Equivalent peak-temperature time of a reflow profile: the correction for the curvature of Δ(T)

STATEMENT

A magnetic bit passes through a solder reflow whose temperature near the peak is

T(t) = Tp − c(t − tp)²/2, with c > 0.

The bit has an energy barrier Eb(T), a thermal stability factor Δ(T) = Eb(T)/(kB T) and an attempt frequency f0. Temperatures in formulas are absolute, and primes denote derivatives with respect to T. Write

Δp = Δ(Tp), a = −Δ′(Tp) > 0, b = Δ″(Tp).

When Δ(T) is replaced by its tangent at Tp, the small probability P that the reflow leaves the bit reversed is

P ≈ Λ0 = f0 teff exp(−Δp), teff = √[2π/(c a)]. (1)

The equivalent time teff is the length of a hold at Tp that gives the same expected number of reversals as the profile.

The assumption examined here is the replacement of Δ by its tangent. When it is dropped, Λ0 is multiplied by a factor

Q = 1 − ε + O(1/Δp²), ε = 3b/(8a²). (2)

The order symbol refers to large Δp at a fixed shape Δ(T)/Δp, and ε is of order 1/Δp. Three further results hold under the premises below.

(i) Q does not depend on the curvature c of the temperature profile.

(ii) For a convex Δ(T), Q is less than 1, and Λ0 is an upper bound on P.

(iii) For a barrier Eb = E0(1 − T/Tc)ⁿ with Tp < Tc, and with n = 0 or n ≥ 1, the correction obeys 0 < ε ≤ 3/(4Δp).

For the model bit of the last section, which has assumed parameters and undergoes a SnBi reflow peaking at 180 °C, the correction is ε = 0.87 %.

PREMISES

1. The bit has two states of equal energy, and no field or current is applied. It jumps from either state to the other at the rate ν = f0 exp[−Δ(T)], set by the instantaneous temperature. The attempt frequency is constant.

2. The profile is parabolic as long as T lies within a depth U of the peak. This part of the profile is called the window. The bit enters the window in its written state, and P refers to the moment it leaves.

3. Throughout the window Δ is smooth, decreasing and convex. The constants B and M are bounds on its derivatives there: 0 ≤ Δ″ ≤ B and |Δ‴| ≤ M.

4. The window is deep and failure is rare: Y = aU ≫ 1 and Λ0 ≪ 1. The errors connected with these two conditions are bounded below.

PROOF

From the rate to the probability

The probability of the reversed state obeys dP/dt = ν(1 − P) − νP. With P = 0 at the start, the solution is

P = [1 − exp(−2Λ)]/2, Λ = ∫ ν dt, (3)

where Λ is the expected number of jumps in the window. For x ≥ 0 the exponential satisfies

1 − x ≤ exp(−x) ≤ 1 − x + x²/2. (4)

Putting x = 2Λ gives Λ − Λ² ≤ P ≤ Λ. Thus P equals Λ with a relative error of at most Λ, and it remains to evaluate the integral.

Where the assumption enters

Let u = Tp − T = c(t − tp)²/2 be the depth below the peak. Split the stability factor into its tangent and a remainder R:

Δ(Tp − u) = Δp + a u + R(u). (5)

This equation defines R, with R(0) = 0 and zero slope at u = 0. Take y = a u as the variable of integration. On either flank of the peak |t − tp| = √[2y/(c a)], so |dt| = dy/√(2 c a y). The two flanks contribute equally, and

Λ = f0 exp(−Δp) √[2/(c a)] ∫ y^(−1/2) exp[−y − R(y/a)] dy,

with y running from 0 to Y. Taking out a factor √π turns the prefactor into the Λ0 of (1):

Λ = Λ0 Q, Q = ∫ w(y) exp[−R(y/a)] dy from 0 to Y, (6)

where

w(y) = exp(−y)/√(πy).

No approximation has been made in (6). The weight w integrates to 1 between 0 and ∞. The curvature c has passed entirely into teff, while Q is fixed by the function Δ(T) and the depth U. This proves (i).

The tangent assumption is the step R = 0 in (6). It gives Q = erf(√Y) = 1 − erfc(√Y), which tends to 1 for a deep window. Together with P ≈ Λ, this is result (1).

The first correction

Let ⟨…⟩ denote the average with the weight w over 0 < y < ∞. Integration by parts gives ⟨y^(m+1)⟩ = (m + 1/2)⟨y^m⟩, so that

⟨y⟩ = 1/2, ⟨y²⟩ = 3/4, ⟨y³⟩ = 15/8, ⟨y⁴⟩ = 105/16. (7)

In the tangent approximation the jumps therefore occur at a mean depth ⟨u⟩ = 1/(2a) below the peak, and 1/a is the temperature scale on which R is sampled. Taylor expansion of (5) gives

R(y/a) = βy² − Δ‴(Tp) y³/(6a³) + …, β = b/(2a²). (8)

At a fixed shape Δ(T)/Δp, every derivative of Δ is proportional to Δp. The coefficient of y^m in (8) is then of order Δp^(1−m): the quadratic term is of order 1/Δp and the cubic term of order 1/Δp². Expanding the exponential and sorting by order,

exp(−R) = 1 − βy² + [Δ‴(Tp) y³/(6a³) + β²y⁴/2] + …,

where the bracket holds the terms of order 1/Δp². Averaging with (7) gives

Q = 1 − ε + ε₂ + …, (9)

ε = 3β/4 = 3b/(8a²),

ε₂ = 5Δ‴(Tp)/(16a³) + 35ε²/6.

To first order, the corrected equivalent time is therefore

teff (1 − ε) = √[2π/(c a)] · [1 − 3b/(8a²)].

The sign follows from the geometry. A convex Δ lies above its tangent, so the barrier on the flanks of the profile is higher than the tangent implies, and fewer jumps occur there.

Bounds on Q

By Taylor's theorem with remainder, premise 3 gives 0 ≤ R ≤ B y²/(2a²) in the window. The inequality R ≥ 0 gives Q ≤ erf(√Y) < 1. The left side of (4) gives exp(−R) ≥ 1 − B y²/(2a²). Integrate this with the weight w, and extend the integral of the subtracted term to infinity, which lowers the result further. Then

1 − 3B/(8a²) − erfc(√Y) ≤ Q < 1. (10)

Since P ≤ Λ = Λ0 Q, this proves (ii).

To bound the error of the first correction, write

exp(−R) − 1 + βy² = [exp(−R) − 1 + R] − [R − βy²].

By (4), the first bracket lies between 0 and R²/2, which is at most B²y⁴/(8a⁴). By Taylor's theorem, the second is at most M y³/(6a³) in magnitude. Averaging these bounds with (7), and allowing for the range y > Y that is included in 1 − ε but absent from Q, gives

|Q − (1 − ε)| ≤ η = 105B²/(128a⁴) + 5M/(16a³) + τ, (11)

τ = ∫ w(y)(1 + βy²) dy from Y to ∞.

At fixed shape and fixed U, the quantities a, B, M and Y are proportional to Δp. The first two terms of η are then of order 1/Δp², and τ falls as exp(−Y) times a power of Y. This proves (2).

A power-law barrier

Let Eb = E0(1 − T/Tc)ⁿ, where Tc is the temperature at which the barrier vanishes for n > 0. Then

Δ′/Δ = −1/T − n/(Tc − T).

Differentiate once more and set r = Tp/(Tc − Tp). At the peak,

a = Δp(1 + nr)/Tp,

b = Δp[2 + 2nr + n(n − 1)r²]/Tp². (12)

The same expressions hold at every temperature below Tc. For n = 0 or n ≥ 1 both are positive, so Δ is decreasing and convex, as premise 3 requires. Substitution in (2) gives

ε = [3/(8Δp)] · [1 + (1 − nr²)/(1 + nr)²]. (13)

The last fraction has a numerator of at most 1 and a denominator of at least 1. Hence ε ≤ 3/(4Δp), with equality for the constant barrier n = 0. Since b > 0, ε is positive. This proves (iii).

For n = 2, the stability factor is Δ = A(Tc²/T − 2Tc + T) with A = E0/(kB Tc²). Its curvature comes from the term in 1/T, so that

Δ″(T) = b Tp³/T³, Δ‴(T) = −3b Tp³/T⁴,

R(u) = b u²/[2(1 − u/Tp)]. (14)

Both derivatives are largest in magnitude at the cold edge T = Tp − U, which fixes B and M. Equations (13) and (9) become

ε = 3Tc²/[4Δp(Tc + Tp)²], ε₂ = 35ε²/6 − 5ε/(2aTp). (15)

SIZE OF THE CORRECTION IN A SnBi REFLOW

The low-temperature SnBi reflow is specified by a peak Tp = 453.15 K (180 °C), a curvature c = 0.02 K/s² and a window depth U = 40 K. The window then lasts 2√(2U/c) = 126 s. The rest of the cycle lasts 300 s and stays at or below Tp − U.

The bit is a model with assumed parameters: n = 2, Tc = 800 K, f0 = 10⁹ s⁻¹, and E0 chosen so that Δp = 35. The numbers that follow belong to this model.

Equation (12) gives a = 0.279 K⁻¹ and b = 0.00181 K⁻². The tangent result (1) is

teff = 33.6 s, Λ0 = 2.12 × 10⁻⁵.

The temperature scale sampled is 1/a = 3.58 K. At that depth the tangent term of (5) equals 1, whereas the quadratic term is β = 0.0116. The first correction is

ε = 0.873 %.

It shortens the equivalent time by 0.29 s. For comparison, the ceiling (iii) over all the admitted exponents n at this Δp is 2.14 %.

The next term is ε₂ = 0.027 %. Numerical integration of (6) with the remainder (14) gives Q = 0.99152, against 1 − ε = 0.99127 and 1 − ε + ε₂ = 0.99154. The integrated value lies within the bounds (10), which here read 0.9885 ≤ Q < 1. The bound (11) on the error of the first correction is η = 0.10 %, smaller than ε itself.

The other approximations in (1) can be compared with ε. The finite window contributes erfc(√Y) = 2.3 × 10⁻⁶, with Y = 11.2. Replacing P by Λ causes a relative error of at most Λ0. Because Δ decreases with T, the rest of the cycle adds to Λ at most its duration times f0 exp[−Δ(Tp − U)], which is a fraction 2.6 × 10⁻⁵ of Λ0. Each of these three is less than a hundredth of ε.

The table repeats the calculation for further assumed values of Δp, with the profile, n, Tc and f0 unchanged.

Δp | teff (s) | Λ0 | ε (%) | ε − ε₂ (%) | 1 − Q from (6) (%)
30 | 36.2 | 0.00339 | 1.019 | 0.982 | 0.984
35 | 33.6 | 2.12 × 10⁻⁵ | 0.873 | 0.846 | 0.848
45 | 29.6 | 8.47 × 10⁻¹⁰ | 0.679 | 0.663 | 0.663
60 | 25.6 | 2.24 × 10⁻¹⁶ | 0.509 | 0.500 | 0.500

In every row ε slightly exceeds the integrated deficit 1 − Q, and ε − ε₂ lies closer to it. From the first row to the last, Λ0 falls by more than ten orders of magnitude while ε is halved.

Δp runs continuously from 30 to 60 in the figure, which compares the integrated deficit 1 − Q with ε and ε − ε₂ for the same profile, n = 2 and Tc = 800 K. The first correction falls as 1/Δp and stays just above 1 − Q, while ε − ε₂ is almost indistinguishable from the integrated curve. The upper bound on 1 − Q from (10) lies above all three, and the ceiling (iii), reached for a constant barrier, lies higher still.

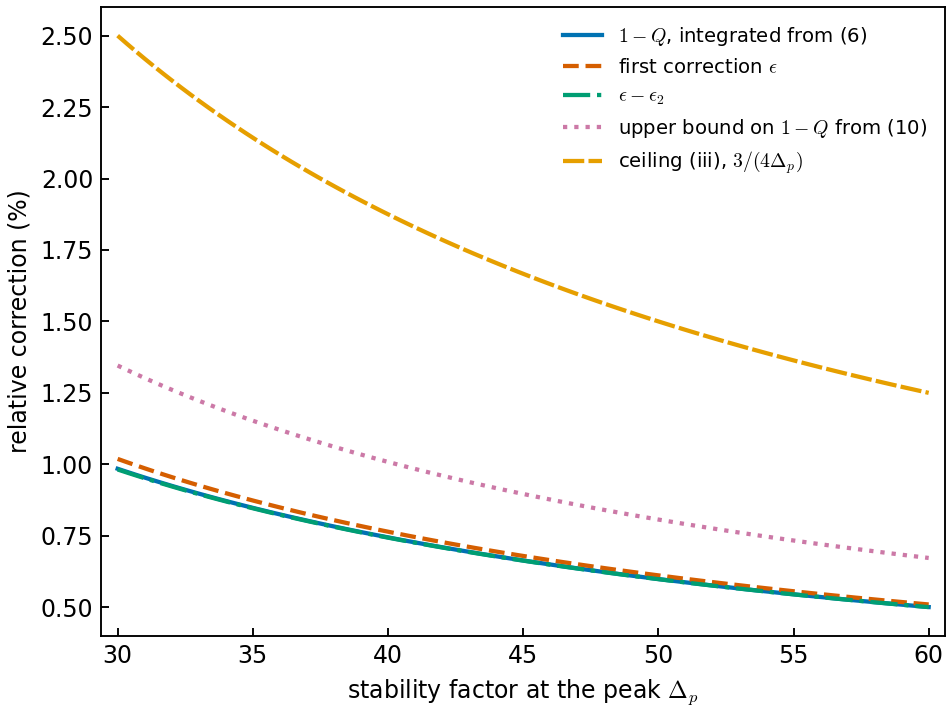

The correction can also be expressed as a shift of the peak temperature. At fixed c, equation (1) and da/dTp = −b give

d(ln Λ0)/dTp = a + b/(2a).

To first order, the factor 1 − ε is thus equivalent to lowering the peak by ε/[a + b/(2a)]. For Δp = 35 this is 0.031 K.

The small size of the correction depends on taking the slope at Tp. Suppose that Δ is instead treated as linear all the way from a lower temperature Tr to the peak. By (5), the chord between these points has a slope of magnitude

ā = a + R(Tp − Tr)/(Tp − Tr),

which exceeds a for the convex law (14). For Δp = 35 and Tr = 300 K, the model has Δ(Tr) = 110 and ā = 0.489 K⁻¹. Using ā in (1) multiplies teff by √(a/ā) = 0.756. The chord then underestimates Λ by 24 %, whereas the tangent at the peak overestimates it by 0.85 %.